# Base transit time: what happens when one parameter changes?

An InP-based heterojunction bipolar transistor has a p⁺ InGaAs base of thickness $W_B$ = 25 nm. Its composition and doping are uniform. Electrons cross the base by diffusion and leave it at the collector edge with a finite velocity $v_x$. The model uses an assumed electron diffusivity $D_n$ = 50 cm²/s and an assumed exit velocity $v_x$ = 3 × 10⁷ cm/s, so the times below belong to the model.

**Question.** Starting from this base, make one change at a time:

- **A.** halve the thickness $W_B$;
- **B.** halve the diffusivity $D_n$;
- **C.** double the exit velocity $v_x$;
- **D.** double the electron current density $J$.

In which direction does the base transit time $\tau_B$ move, and by how much? Then combine two changes: if the base is thinned to half, how far must $D_n$ fall to cancel the gain?

## The result to reason from

Let $x$ run from the emitter edge of the neutral base ($x=0$) to its collector edge ($x=W_B$). $J>0$ is the magnitude of the electron current density, $q>0$ the elementary charge and $n(x)$ the density of injected electrons. The premises are steady one-dimensional flow, no electric field in the base, no recombination there, and values of $D_n$ and $v_x$ that depend on neither position nor current.

Without recombination, $J$ is the same at every $x$. Diffusion inside the base and the exit condition at its edge then read

$$-qD_n\frac{dn}{dx}=J,\qquad q\,v_x\,n(W_B)=J .$$

Integrating back from the collector edge gives a straight line on top of a constant:

$$n(x)=\frac{J}{q v_x}+\frac{J\,(W_B-x)}{qD_n}.$$

The constant is the density needed to carry $J$ out at velocity $v_x$. The transit time is defined as stored electron charge per unit area divided by current density:

$$\tau_B=\frac{q}{J}\int_0^{W_B}n\,dx=\underbrace{\frac{W_B^2}{2D_n}}_{\tau_D}+\underbrace{\frac{W_B}{v_x}}_{\tau_x}.$$

The two terms are equal at the crossover thickness $W_c=2D_n/v_x$. The share of the diffusion term in the total is

$$f=\frac{\tau_D}{\tau_B}=\frac{W_B}{W_B+W_c},$$

and the exit term has the share $1-f$.

## First, by reasoning

Here $W_c$ = 33.3 nm, which is larger than $W_B$. The exit term is therefore the larger one, and $f<1/2$. This inequality is enough to bound the answers.

**A. Thinner base: $\tau_B$ falls.** The diffusion term drops to 1/4 and the exit term to 1/2. The total must land between these two fractions. Since the exit term has the larger share, the result lies in the upper half of that interval, between 3/8 and 1/2.

**B. Lower diffusivity: $\tau_B$ rises.** The diffusion term doubles and the exit term stays. The total grows by the fraction $f$, which is less than one half.

**C. Faster exit: $\tau_B$ falls.** The exit term halves and the diffusion term stays. The total loses the fraction $(1-f)/2$, which lies between 1/4 and 1/2.

**D. More current: $\tau_B$ stays.** Both parts of $n(x)$ are proportional to $J$. The stored charge doubles along with the current, and their ratio is unchanged.

## Then, by calculation

Multiply $W_B$ by $w$, $D_n$ by $d$ and $v_x$ by $u$. The diffusion term is multiplied by $w^2/d$ and the exit term by $w/u$, so

$$\frac{\tau_B'}{\tau_B}=f\,\frac{w^2}{d}+(1-f)\,\frac{w}{u}.$$

The starting values are:

- diffusion term $\tau_D$ = 0.0625 ps
- exit term $\tau_x$ = 0.0833 ps
- total $\tau_B$ = 0.146 ps
- diffusion share $f$ = 0.429

| Change | $\tau_B'/\tau_B$ | Value | New $\tau_B$ (ps) |
|---|---|---|---|
| A: $w=1/2$ | $(2-f)/4$ | 0.393 | 0.0573 |
| B: $d=1/2$ | $1+f$ | 1.43 | 0.208 |
| C: $u=2$ | $(1+f)/2$ | 0.714 | 0.104 |
| D: $J$ doubled | $1$ | 1 | 0.146 |

All four values agree with the signs and bounds found by reasoning.

Row A shows what goes wrong if the exit term is forgotten. The diffusion term alone predicts a drop to 1/4 of the original time, while the full result gives 0.393.

Rows A and C can be compared for any $f$ between 0 and 1. Halving the thickness removes the fraction $(2+f)/4$ of $\tau_B$, and doubling the exit velocity removes $(1-f)/2$. The difference is $3f/4>0$, so halving the thickness gives the larger reduction.

There is also a floor for change C. As $u\to\infty$ the ratio tends to $f$, so a faster exit alone cannot bring $\tau_B$ below $\tau_D$ = 0.0625 ps. Doubling $v_x$ achieves half of the reduction available on this route.

## Two changes at once

Now set $w=1/2$ and $u=1$, and ask for the factor $d$ that returns $\tau_B$ to its old value.

*By reasoning:* with diffusion alone, $d=1/4$ would cancel the gain, because $w^2/d=1$. Here the exit term has also halved, and a lower $D_n$ does not restore it. The diffusion term must make up for that loss as well, so $d$ has to be smaller than 1/4.

*By calculation:*

$$\frac{f}{4d}+\frac{1-f}{2}=1\quad\Rightarrow\quad d=\frac{f}{2(1+f)} .$$

This gives $d$ = 0.150, or a diffusivity of 7.50 cm²/s. If thinning the base lowers $D_n$ by a smaller amount than this, the transit time still improves.

## Small changes of thickness

For a small relative change of $W_B$, the response is set by the local exponent

$$\frac{d\ln\tau_B}{d\ln W_B}=\frac{2\tau_D+\tau_x}{\tau_B}=1+f .$$

It tends to 2 for $W_B\gg W_c$ and to 1 for $W_B\ll W_c$. This is the passage from quadratic to linear scaling. At 25 nm the exponent is 1.43, so thinning the base by a small 1 % shortens $\tau_B$ by about 1.43 %.

How thin must the base be before the scaling is nearly linear? Take an exponent of 11/10 as the criterion. Then $f=1/10$, which requires $W_B=W_c/9$, or 3.70 nm in this model. Being below $W_c$ is therefore not enough for linear scaling: at $W_B=W_c$ itself the exponent is 3/2.

How does the transit time pass from linear to quadratic scaling as the base gets thicker? The plot shows $\tau_B$ and its two terms against $W_B$ on logarithmic axes, with $D_n$ = 50 cm²/s and $v_x$ = 3 × 10⁷ cm/s held fixed. The total runs close to the exit term for thin bases and close to the diffusion term for thick ones, and it bends gradually between them around the crossing at $W_c$ = 33.3 nm.

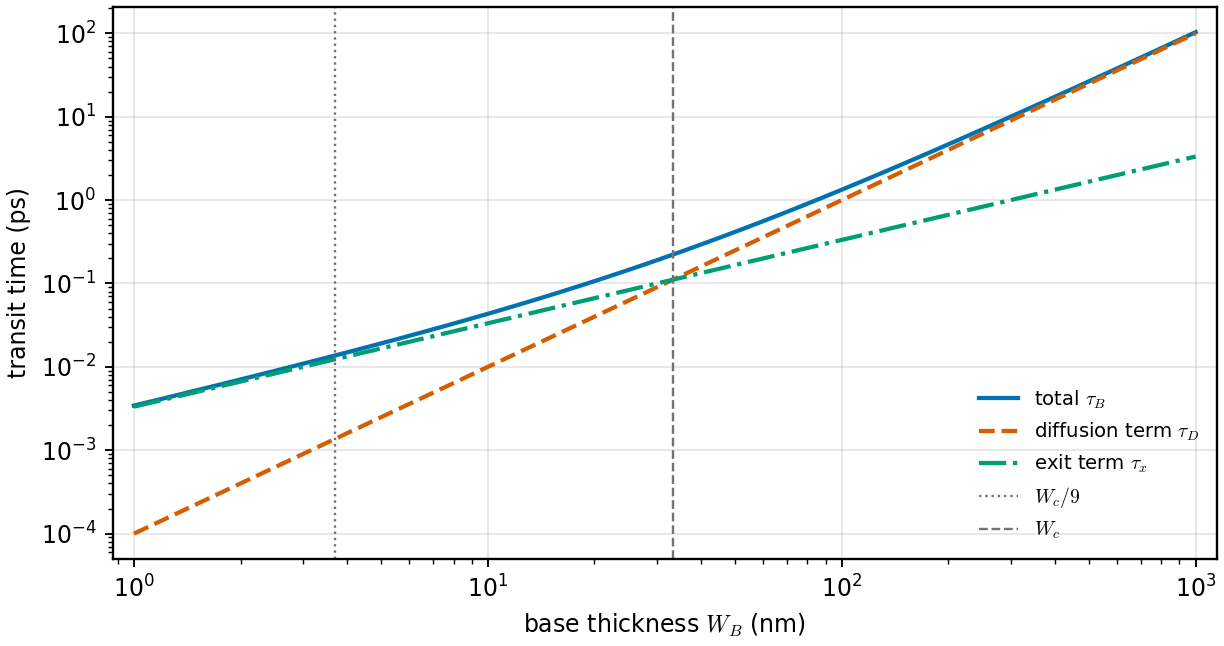

